\section*{Incoherent limit and the size of the source}

\textbf{Question.} A scalar ArF projection system has wavelength $\lambda=193$~nm, numerical aperture $\mathrm{NA}=0.75$ and an aberration-free circular pupil. A uniform circular source of radius $\sigma$ illuminates a thin model mask with amplitude transmission
\begin{equation}
t(x)=\tfrac12\left[1+\cos(2\pi x/p)\right],\qquad p=400\ \text{nm},
\label{eq:mask}
\end{equation}
where $x$ and $p$ are measured at wafer scale. Intensities are in units of the clear field, the image intensity of a blank mask ($t=1$) under the same source. How far does the incoherent formula miss the peak intensity at $\sigma=1$? Give $D=I_{\rm inc}(0)-I_{1}(0)$, the incoherent value minus the value at $\sigma=1$.

\textbf{Conventions.} Frequencies and source coordinates are in units of $\mathrm{NA}/\lambda$, and the position $\mathbf X$ is in units of $\lambda/\mathrm{NA}$. The source is $S(\mathbf s)=S_0$ for $|\mathbf s|\le\sigma$ and zero outside. The pupil is $P(\mathbf u)=1$ for $|\mathbf u|\le1$ and zero outside. Light from source point $\mathbf s$ diffracted into mask order $\mathbf f$ crosses the pupil at $\mathbf s+\mathbf f$. The mask has finitely many orders $\mathbf f_m$ with amplitudes $a_m$, which do not depend on $\mathbf s$, and $f_{\max}$ is the largest $|\mathbf f_m|$. Here the orders are $0$ and $\pm f$, with amplitudes $\tfrac12$ and $\tfrac14$, and
\begin{equation}
f=f_{\max}=\frac{\lambda}{\mathrm{NA}\,p}=0.643.
\end{equation}

\subsection*{Attempt (wrong)}

\emph{This attempt contains an error and its answer is wrong.}

The transmission cross coefficient (TCC) is divided by the total source power:
\begin{equation}
T_{\rm w}(\mathbf f_m,\mathbf f_n)=\frac{\int S(\mathbf s)\,P(\mathbf s+\mathbf f_m)\,P^*(\mathbf s+\mathbf f_n)\,d^2s}{\int S(\mathbf s)\,d^2s}.
\label{eq:wrong}
\end{equation}
The incoherent limit is evaluated at $\sigma_L=1+f_{\max}=1.64$. There the source covers every shifted pupil, so the numerator is $S_0$ times the overlap area of two unit discs whose centres are $|\mathbf f_m-\mathbf f_n|$ apart. The denominator is $\pi\sigma_L^2S_0$. With $M(g)$ the overlap area divided by $\pi$,
\begin{equation}
I_{\rm w}(0)=\frac{1}{\sigma_L^2}\left[\frac38+\frac{M(f)}2+\frac{M(2f)}8\right]=0.261.
\end{equation}
At $\sigma=1$ the same normalisation gives $I_1(0)=0.654$. Hence
\begin{equation}
D_{\rm w}=I_{\rm w}(0)-I_1(0)=-0.393\qquad\text{(wrong)}.
\end{equation}
The attempt concludes that the incoherent formula puts the peak too low, and that the image fades as $1/\sigma^2$ when the source grows further.

\subsection*{Symptom}

Apply the attempt to a blank mask. Its one order is $\mathbf f=0$ with amplitude 1, so its image should be 1 by the definition of the unit. Equation~\eqref{eq:wrong} gives instead
\begin{equation}
T_{\rm w}(0,0)=\frac{\pi S_0}{\pi\sigma_L^2S_0}=\frac1{\sigma_L^2}=0.370.
\end{equation}
The grating image carries the same factor at every $x$. The supposed fading is therefore a change of unit and leaves the contrast of the image unchanged.

\subsection*{Faulty line}

The fault is the denominator of \eqref{eq:wrong}. It counts source points with $|\mathbf s|>1$, whose undiffracted light misses the pupil and adds nothing to the clear field. The required denominator is the clear-field integral:
\begin{equation}
T(\mathbf f_m,\mathbf f_n)=\frac{\int S(\mathbf s)\,P(\mathbf s+\mathbf f_m)\,P^*(\mathbf s+\mathbf f_n)\,d^2s}{\int S(\mathbf s)\,|P(\mathbf s)|^2\,d^2s}.
\label{eq:right}
\end{equation}
At $\sigma=1$ both denominators equal $\pi S_0$. The value $I_1(0)$ therefore survives, and the error enters through the limit alone.

\subsection*{Mended derivation}

\textbf{Step 1: source size.} The image is
\begin{equation}
I(\mathbf X)=\sum_{m,n}a_ma_n^*\,T(\mathbf f_m,\mathbf f_n)\,e^{2\pi i(\mathbf f_m-\mathbf f_n)\cdot\mathbf X}.
\label{eq:image}
\end{equation}
The integrand in the numerator of \eqref{eq:right} vanishes unless $|\mathbf s+\mathbf f_m|\le1$. Then
\begin{equation}
|\mathbf s|\le|\mathbf s+\mathbf f_m|+|\mathbf f_m|\le1+f_{\max}.
\end{equation}
If $\sigma\ge1+f_{\max}$, the source equals $S_0$ wherever the integrand can differ from zero. The denominator is $\pi S_0$, so $S_0$ cancels. With $\mathbf u=\mathbf s+\mathbf f_m$,
\begin{equation}
T(\mathbf f_m,\mathbf f_n)=M(\mathbf f_m-\mathbf f_n),\qquad
M(\mathbf g)=\frac1\pi\int P(\mathbf u)\,P^*(\mathbf u-\mathbf g)\,d^2u .
\label{eq:limit}
\end{equation}
This is the pupil autocorrelation with $M(0)=1$. It does not contain $\sigma$, so enlarging the source further leaves the image unchanged.

For $1\le\sigma<1+f_{\max}$ the result fails. An order with $|\mathbf f|=f_{\max}$ then has a shifted pupil that extends beyond the source, so $T(\mathbf f,\mathbf f)<1$, whereas \eqref{eq:limit} requires 1.

\textbf{Step 2: convolution.} The mask intensity transmission is
\begin{equation}
|t(\mathbf X)|^2=\sum_{m,n}a_ma_n^*\,e^{2\pi i(\mathbf f_m-\mathbf f_n)\cdot\mathbf X}.
\end{equation}
By \eqref{eq:image} and \eqref{eq:limit}, imaging multiplies each component of frequency $\mathbf g$ by $M(\mathbf g)$. By the convolution theorem,
\begin{equation}
I_{\rm inc}=|t|^2*h,\qquad h(\mathbf X)=\frac1\pi\left|\int P(\mathbf u)\,e^{2\pi i\mathbf u\cdot\mathbf X}\,d^2u\right|^2 ,
\end{equation}
because the Fourier transform of $h$ is $M$. The point spread function $h$ has unit integral, since $M(0)=1$, and a blank mask gives 1 as required.

\textbf{Step 3: incoherent image of the grating.} The overlap of two unit discs gives, for $0\le g\le2$,
\begin{equation}
M(g)=\frac2\pi\left[\arccos\frac g2-\frac g2\sqrt{1-\frac{g^2}4}\,\right],
\end{equation}
hence $M(f)=0.598$ and $M(2f)=0.242$. Squaring \eqref{eq:mask} and weighting each component by $M$ gives
\begin{equation}
I_{\rm inc}(x)=\frac38+\frac{M(f)}2\cos\frac{2\pi x}p+\frac{M(2f)}8\cos\frac{4\pi x}p .
\end{equation}
Both cosine coefficients are positive, so the peak is at $x=0$, where $I_{\rm inc}(0)=0.704$.

\textbf{Step 4: image at $\sigma=1$.} The source disc now coincides with the unshifted pupil. The coefficients follow from overlaps of unit discs:
\begin{itemize}
\item $T(0,0)=1$.
\item $T(\pm f,0)=M(f)$, as in the incoherent limit.
\item $T(f,-f)=M(2f)$, as in the incoherent limit. A point in both discs centred at $\pm\mathbf f$ satisfies $|\mathbf s-\mathbf f|^2\le1$ and $|\mathbf s+\mathbf f|^2\le1$. The mean of the two conditions is $|\mathbf s|^2+f^2\le1$, so the point lies inside the source.
\item $T(f,f)=T(-f,-f)=M(f)$, where the incoherent limit has 1.
\end{itemize}
The last pair changes the constant term alone:
\begin{equation}
I_1(x)=\frac14+\frac{M(f)}8+\frac{M(f)}2\cos\frac{2\pi x}p+\frac{M(2f)}8\cos\frac{4\pi x}p ,
\end{equation}
with peak $I_1(0)=0.654$. The difference is the same at every $x$:
\begin{equation}
D=I_{\rm inc}(x)-I_1(x)=\frac{1-M(f)}8=0.0503.
\label{eq:answer}
\end{equation}

\textbf{Answer.} At $\sigma=1$ the incoherent formula puts the peak too high by $0.0503$ of the clear field, or $7.69\,\%$ of $I_1(0)$. The same offset at $x=p/2$ is $89.7\,\%$ of the local intensity $I_1(p/2)=0.0561$. The formula reproduces both modulation terms and adds a uniform background.

\subsection*{Size of the error}

The slip divides the limiting image by $\sigma_L^2=2.70$. It shifts the answer by
\begin{equation}
D_{\rm w}-D=-I_{\rm inc}(0)\left(1-\frac1{\sigma_L^2}\right)=-0.443.
\end{equation}
The attempt reports $-0.393$ where the correct value is $+0.0503$. Its sign is wrong, and its magnitude is too large by a factor of $7.81$.

Clear-field normalisation \eqref{eq:right} and source-power normalisation \eqref{eq:wrong} are compared in the figure through the peak intensity of the grating image as a function of $\sigma$, at fixed $\lambda=193$ nm, $\mathrm{NA}=0.75$ and $p=400$ nm. The two curves start from the same value at $\sigma=1$. The correct one rises to the incoherent value $0.704$ at $\sigma=1+f_{\max}$ and stays there, while the wrong one keeps falling.

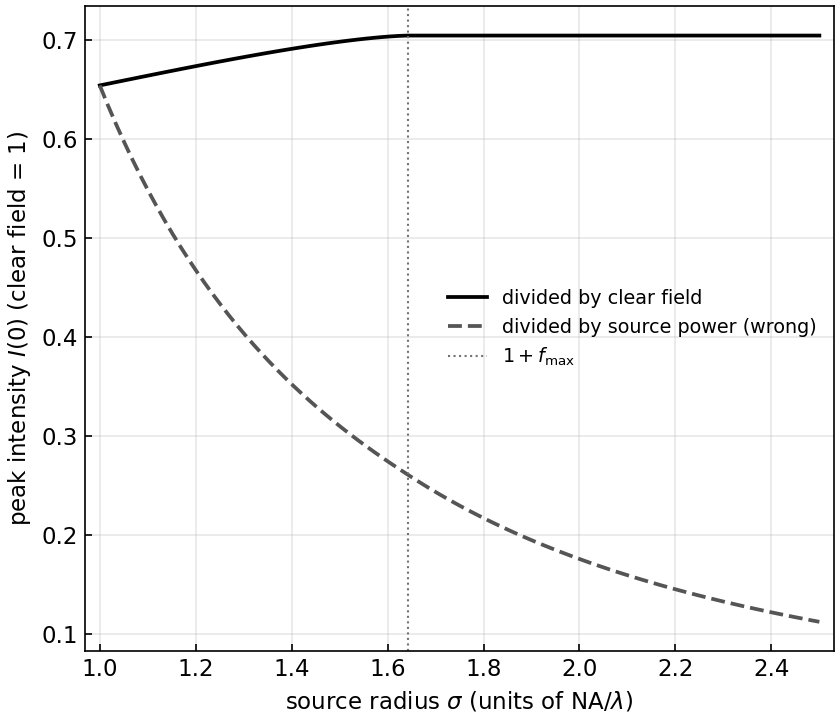

